# Slow variation in the relativistic gradient correction

The second-order gradient correction to the relativistic kinetic energy density is

$$t_2=\frac{\hbar^2}{m}\,\frac{1}{72}\,\frac{|\nabla n|^2}{n}\,\frac{1}{\eta}\left[1+\frac{2\beta}{\eta}\,\mathrm{arsinh}\,\beta\right],\qquad \beta=\frac{\hbar k_F}{mc},\quad \eta=\sqrt{1+\beta^2},\quad k_F^3=3\pi^2 n .$$

It rests on the assumption that the density varies slowly on the scale $1/k_F$. The comments below locate that assumption and derive the first term it discards.

**Conventions.** The electrons are non-interacting, unpolarised, at zero temperature and in a static scalar potential $v$. The Dirac sea is filled, and the rest energy is subtracted. From here on $\hbar=m=c=1$, so that $k_F=\beta$ and a wave number $q$ becomes $\kappa=\hbar q/(mc)$. The response is defined by $\delta n_q=\chi(q)\,v_q$. The range is $0<\kappa<2\beta$.

> *"The kinetic energy follows from the inverse response."*

**Comment 1: why the inverse.** Minimising $T_s[n]+\int v\,n$ at fixed particle number gives $\delta T_s/\delta n=\mu-v$. Its linear part at $q\neq0$ says that the second functional derivative of $T_s$ is $-1/\chi(q)$. For the weak wave $n=n_0(1+\varepsilon\cos \mathbf q\cdot\mathbf r)$ the mean energy density therefore rises by

$$\Delta t=-\frac{\varepsilon^2 n_0^2}{4\,\chi(q)}$$

to order $\varepsilon^2$. No assumption about $q$ has entered yet.

> *"The response of the Fermi sea is elementary."*

**Comment 2: the spin sum.** In second-order perturbation theory each occupied state may be coupled to all other states, because transitions between two occupied states cancel in pairs. For an electron of momentum $\mathbf k$ and energy $E=\sqrt{1+k^2}$, the spin trace of the positive-energy projector with $E+h(\mathbf k+\mathbf q)$, where $h$ is the free Dirac Hamiltonian, is $4E+2\,\mathbf k\cdot\mathbf q/E$. The energy denominator is $E_k^2-E_{k+q}^2=-(\kappa^2+2\,\mathbf k\cdot\mathbf q)$. Averaging over angles gives the Fermi-sea part of $-\pi^2\chi$:

$$F(\beta,\kappa)=\int_0^\beta\frac{k^2\,dk}{E}\left[1+\frac{4E^2-\kappa^2}{4k\kappa}\ln\left|\frac{2k+\kappa}{2k-\kappa}\right|\right].$$

**Comment 3: the integral.** Integrate the logarithm by parts, using $\frac{d}{dk}\left(\frac43E^3-\kappa^2E\right)=k(4E^2-\kappa^2)/E$. The remaining principal-value integral reduces, with $u=k/E$ and $s=\sqrt{4+\kappa^2}$, to

$$\mathrm{P}\!\!\int_0^\beta\frac{dk}{E(4k^2-\kappa^2)}=-\frac{1}{\kappa s}\,\mathrm{artanh}\frac{\kappa\eta}{s\beta}.$$

Collecting terms,

$$F=\frac23\beta\eta-\frac{\kappa^2}{6}\mathrm{arsinh}\,\beta+\frac{\eta}{2\kappa}\left(\frac43\eta^2-\kappa^2\right)\mathrm{artanh}\frac{\kappa}{2\beta}-\frac{(2-\kappa^2)s}{6\kappa}\,\mathrm{artanh}\frac{\kappa\eta}{s\beta}.$$

> *"Renormalisation removes the vacuum."*

**Comment 4: what it removes, and what stays.** For a sea state, $E$ changes sign in the spin trace, which turns the trace into its negative. The sea up to a cutoff momentum $\Lambda$ thus contributes $-F(\Lambda,\kappa)$. For $\Lambda\to\infty$,

$$F(\Lambda,\kappa)\to\Lambda\sqrt{1+\Lambda^2}-\kappa^2\left(\frac{\mathrm{arsinh}\,\Lambda}{6}+\frac1{12}\right)+V(\kappa),$$

$$V(\kappa)=\frac13-\frac{5\kappa^2}{36}-\frac{(2-\kappa^2)s}{6\kappa}\,\mathrm{artanh}\frac{\kappa}{s}=\frac{\kappa^4}{60}+O(\kappa^6).$$

The constant is removed because a uniform potential leaves the density of the sea unchanged. The $\kappa^2$ term is removed by charge renormalisation, with the condition that the vacuum response has no $\kappa^2$ term. The finite part $V$ survives, so

$$-\pi^2\chi=P(\kappa)=F(\beta,\kappa)-V(\kappa).$$

At order $\kappa^2$ the vacuum leaves no trace. At order $\kappa^4$ it does.

> *"Expand to second order in $q$."*

**Comment 5: here the assumption enters.** The expansion for $\kappa\to0$ at fixed $\beta$ is

$$P=\beta\eta\left[1-a\kappa^2-b\kappa^4+O(\kappa^6)\right],$$

$$a=\frac{1}{12\beta^2}\left[1+\frac{2\beta}{\eta}\mathrm{arsinh}\,\beta\right],\qquad b=\frac{1-4\beta^2}{240\,\beta^4}+\frac{1}{60\,\beta\eta}.$$

The last term of $b$ is the vacuum part. Inverting,

$$-\frac1\chi=\frac{\pi^2}{\beta\eta}\left[1+a\kappa^2+(a^2+b)\kappa^4+O(\kappa^6)\right].$$

The first term is the second derivative of the local energy density. Since $|\nabla n|^2$ has the mean $\varepsilon^2n_0^2\kappa^2/2$, the second term requires $t_2=\frac{\pi^2a}{2\beta\eta}|\nabla n|^2$. With $n=\beta^3/(3\pi^2)$ this is the formula at the top. The density $n_0$ was arbitrary, so the coefficient is fixed at every density.

> *"Higher orders are dropped."*

**Comment 6: the first dropped term.** Since $(\nabla^2n)^2$ has the mean $\varepsilon^2n_0^2\kappa^4/2$, the $\kappa^4$ term corresponds to

$$t_4=\frac{\pi^2}{2\beta\eta}\,(a^2+b)\,(\nabla^2 n)^2$$

to second order in the wave amplitude. Relative to the second-order term, the correction is

$$\boxed{\;\frac{\langle t_4\rangle}{\langle t_2\rangle}=\left(a+\frac ba\right)\kappa^2\;}$$

The piece $a^2$ comes from the inversion. It would be present even if $\chi$ itself ended at $\kappa^2$. For $\beta\to0$ the ratio becomes $\frac{2}{15}(q/k_F)^2$.

> *"For a long wave the correction is small."*

**Comment 7: how small at $\beta=1$.** Take a model wave with $q/k_F$ = 0.5 and amplitude $\varepsilon$ = 0.01. The mean density is 5.87 × 10³⁵ m⁻³ and the wavelength is 4.85 pm. The coefficients are as follows.

| Quantity at $\beta=1$ | Value |
|---|---|
| $a$ | 0.187 |
| $a^2$ | 0.0350 |
| $b$, Fermi-sea part | −0.0125 |
| $b$, vacuum part | 0.0118 |
| $a^2+b$ | 0.0343 |

The two parts of $b$ have opposite signs, and their sum is less than a tenth of $a^2$ in magnitude. The inversion thus supplies most of the correction. Leaving out the finite vacuum part would lower $a^2+b$ by 34.3 %.

The boxed ratio gives 4.58 %. The non-relativistic ratio at the same $q/k_F$ is smaller, 3.33 %. In energy, the mean of $t_2$ per electron is

$$\frac{\langle t_2\rangle}{n_0}=\frac{\varepsilon^2\kappa^2}{144\,\eta}\left[1+\frac{2\beta}{\eta}\mathrm{arsinh}\,\beta\right]mc^2,$$

which equals 141 meV. The first correction adds 6.46 meV.

**Comment 8: a check without expansion.** Keeping the closed form of $P$ gives everything beyond second order:

$$\frac{\beta\eta/P(\kappa)-1-a\kappa^2}{a\kappa^2}.$$

For the same wave this is 4.81 %, against 4.58 % from the first correction. The fourth-order term therefore accounts for 95.4 % of what the assumption of slow variation discards here.

The plot below shows both quantities against $q/k_F$ at fixed $\beta$ = 1, with the model wave marked. For long waves the two curves nearly coincide. As the wave gets shorter, the first correction falls increasingly below the full result.

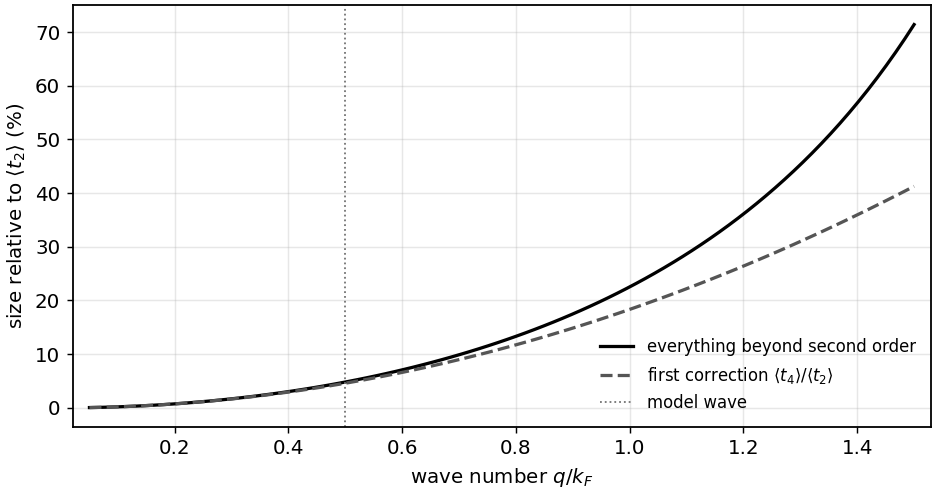

